## Ion, photon and metastable feedback: response to a changed condition

### The model discharge

Oxygen fills the gap between two wide parallel plates, with the cathode at $x=0$ and the anode at $x=d$. The cathode carries an oxide of low work function. This is a model cathode: its work function is assumed to lie below the excitation energy of the singlet delta state, so that energy conservation permits one de-excited molecule to release an electron.

The field is uniform, and space charge is neglected. Each electron makes $\alpha$ ionizations per unit length, from the cathode onwards, and each ionization yields one positive ion and one new electron. Attachment, recombination and ionization by excited molecules are left out. One electron leaving the cathode therefore becomes $e^{\alpha x}$ electrons at $x$. Three kinds of particle carry feedback to the cathode:

- **Ions.** Every ion reaches the cathode and releases $\gamma_i$ electrons on average.
- **Photons.** Without absorption, the photons emitted by one electron per unit path would release $\delta$ photoelectrons. Absorption multiplies this by $e^{-\kappa x}$, and absorbed photons have no further effect.
- **Metastables.** Each electron excites $\alpha_m$ singlet delta molecules per unit length. These diffuse without quenching in the gas and are de-excited at their first contact with either electrode. Each arrival at the cathode releases $\gamma_m$ electrons on average.

### The feedback per primary electron

The probability $p(x)$ that a metastable born at $x$ ends at the cathode follows from steady diffusion. A plane source at $x$ maintains a density $n_0$ there, which falls linearly to zero at both electrodes. With diffusion coefficient $D$, the fluxes are $Dn_0/x$ to the cathode and $Dn_0/(d-x)$ to the anode. The cathode's share is

$$p(x)=\frac{1/x}{1/x+1/(d-x)}=1-\frac{x}{d}.$$

The number $M$ of secondary electrons per primary electron is the sum over all birth positions:

$$M=\int_0^d e^{\alpha x}\left[\gamma_i\alpha+\delta e^{-\kappa x}+\gamma_m\alpha_m\left(1-\frac{x}{d}\right)\right]dx .$$

For $\kappa\neq\alpha$ the integration gives

$$M=\gamma_i\left(e^{\alpha d}-1\right)+\frac{\delta}{\alpha-\kappa}\left[e^{(\alpha-\kappa)d}-1\right]+\gamma_m\frac{\alpha_m}{\alpha}\left[\frac{e^{\alpha d}-1}{\alpha d}-1\right].$$

The effective secondary coefficient refers the same feedback to one ion:

$$\gamma_{\rm eff}=\frac{M}{e^{\alpha d}-1}=\gamma_i+\frac{\delta}{\alpha}\left\langle e^{-\kappa x}\right\rangle+\gamma_m\frac{\alpha_m}{\alpha}\left\langle 1-\frac{x}{d}\right\rangle .$$

The brackets denote averages with the weight $\alpha e^{\alpha x}/(e^{\alpha d}-1)$, which is the distribution of birth positions.

If an external source releases a flux $\Gamma_0$ at the cathode, the total flux $\Gamma_c$ leaving it in steady state obeys $\Gamma_c=\Gamma_0+M\Gamma_c$. Hence $\Gamma_c=\Gamma_0/(1-M)$ for $M<1$. The breakdown threshold is $M=1$, or $\gamma_{\rm eff}(e^{\alpha d}-1)=1$.

### Question

The gap is 1 cm long. The assumed model parameters are $\alpha=$ 5 cm⁻¹, $\alpha_m=$ 10 cm⁻¹, $\kappa=$ 2 cm⁻¹, $\delta=$ 0.02 cm⁻¹, $\gamma_i=$ 0.002 and $\gamma_m=$ 0.005. One condition is changed at a time, with all other parameters held fixed:

- **A.** The yield $\gamma_m$ is doubled.
- **B.** The absorption coefficient $\kappa$ is doubled.
- **C.** The anode reflects singlet delta molecules without de-exciting them, while the cathode still de-excites them.
- **D.** The gap is lengthened by one tenth, and the voltage is raised in proportion so that the field stays the same.

In which direction, and by how much, do $M$ and $\gamma_{\rm eff}$ change? Which changes cause breakdown?

### Prediction by reasoning

In the initial state the ion, photon and metastable terms are 0.295, 0.127 and 0.285. Their sum is $M=$ 0.707, below the threshold. In A, B and C the number of ions per primary electron is unchanged, so $M$ and $\gamma_{\rm eff}$ change by the same factor.

**A.** The metastable term is proportional to $\gamma_m$, so doubling the yield adds this term once more. Both quantities rise by the metastable share of the feedback, 40.3 %.

**B.** Stronger absorption lowers the photon term. Each contribution acquires a further factor $e^{-\kappa x}$, with the old $\kappa$, and this factor lies between $e^{-\kappa d}$ and 1. The relative fall of $M$ is therefore at most the photon share times $1-e^{-\kappa d}$, which is 15.6 %.

**C.** With a reflecting anode there is no net flux into the anode. The steady density is then flat between source and anode, and every metastable ends at the cathode: $p(x)=1$. The metastable term grows by the factor $1/\langle 1-x/d\rangle$, where

$$\left\langle 1-\frac{x}{d}\right\rangle=\frac{1}{\alpha d}-\frac{1}{e^{\alpha d}-1}<\frac{1}{\alpha d}.$$

The factor thus exceeds $\alpha d=$ 5.0. The new metastable term exceeds 1.42, which is above 1 without help from ions or photons. Breakdown follows.

**D.** Here the two quantities move in opposite directions. $M$ rises, because the integral gains a positive contribution from the added length and $1-x/d$ increases at every fixed $x$. But $\gamma_{\rm eff}$ falls. The added births lie farther from the cathode than all earlier ones, which lowers $\langle e^{-\kappa x}\rangle$. The metastable average falls too: with $u=\alpha d$,

$$\frac{d}{du}\left(\frac1u-\frac1{e^u-1}\right)=-\frac1{u^2}+\frac{1}{4\sinh^2(u/2)}<0,$$

since $\sinh(u/2)>u/2$ for $u>0$. The number of ions per primary electron grows by the factor 1.65. $M$ must grow by less than this, because $\gamma_{\rm eff}$ falls. This bound leaves open whether the threshold is crossed.

### Calculation

For B, $\kappa$ is replaced by $2\kappa$ in the photon term. For C, the metastable term becomes $\gamma_m(\alpha_m/\alpha)(e^{\alpha d}-1)$. For D, $d$ is replaced by $11d/10$ throughout.

| Case | $M$ | Change of $M$ (%) | $\gamma_{\rm eff}$ | Change of $\gamma_{\rm eff}$ (%) | Breakdown |
|---|---|---|---|---|---|
| Initial | 0.707 | – | 0.00480 | – | no |
| A | 0.992 | 40.3 | 0.00673 | 40.3 | no |
| B | 0.614 | −13.1 | 0.00417 | −13.1 | no |
| C | 1.90 | 168 | 0.0129 | 168 | yes |
| D | 1.09 | 54.8 | 0.00449 | −6.34 | yes |

Case A stays below the threshold, but its effect on the current is much larger than its effect on $M$. The ratio $\Gamma_c/\Gamma_0=1/(1-M)$ rises from 3.41 to 121. Setting $M=1$ and solving for the yield gives the value at which breakdown begins in the original gap, $\gamma_m=$ 0.0101.

In case D the threshold is crossed during the lengthening. Solving $M(d)=1$ gives $d=$ 1.079 cm. If $\gamma_{\rm eff}$ were held at its initial value, the threshold condition would instead give

$$d=\frac1\alpha\ln\left(1+\frac1{\gamma_{\rm eff}}\right),$$

or 1.069 cm. This length is too short because it ignores the fall of $\gamma_{\rm eff}$ as the gap grows.

How far does the fall of $\gamma_{\rm eff}$ delay breakdown as the gap is lengthened? The plot shows the full $M(d)$ and the estimate with $\gamma_{\rm eff}$ held at its initial value, for fixed $\alpha=$ 5 cm⁻¹, $\alpha_m=$ 10 cm⁻¹, $\kappa=$ 2 cm⁻¹, $\delta=$ 0.02 cm⁻¹, $\gamma_i=$ 0.002 and $\gamma_m=$ 0.005. The two curves start together, but the full one rises more slowly and reaches the threshold at a gap about 0.01 cm longer.

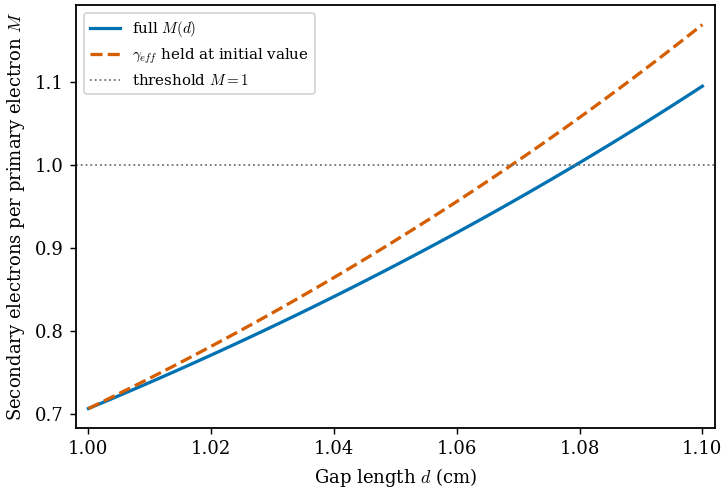

### Answer

Doubling $\gamma_m$ raises both quantities without causing breakdown, and doubling $\kappa$ lowers both. The reflecting anode raises both and causes breakdown. Lengthening the gap also causes breakdown, although it lowers $\gamma_{\rm eff}$: the number of ions per primary electron grows by a larger factor than that by which the coefficient falls.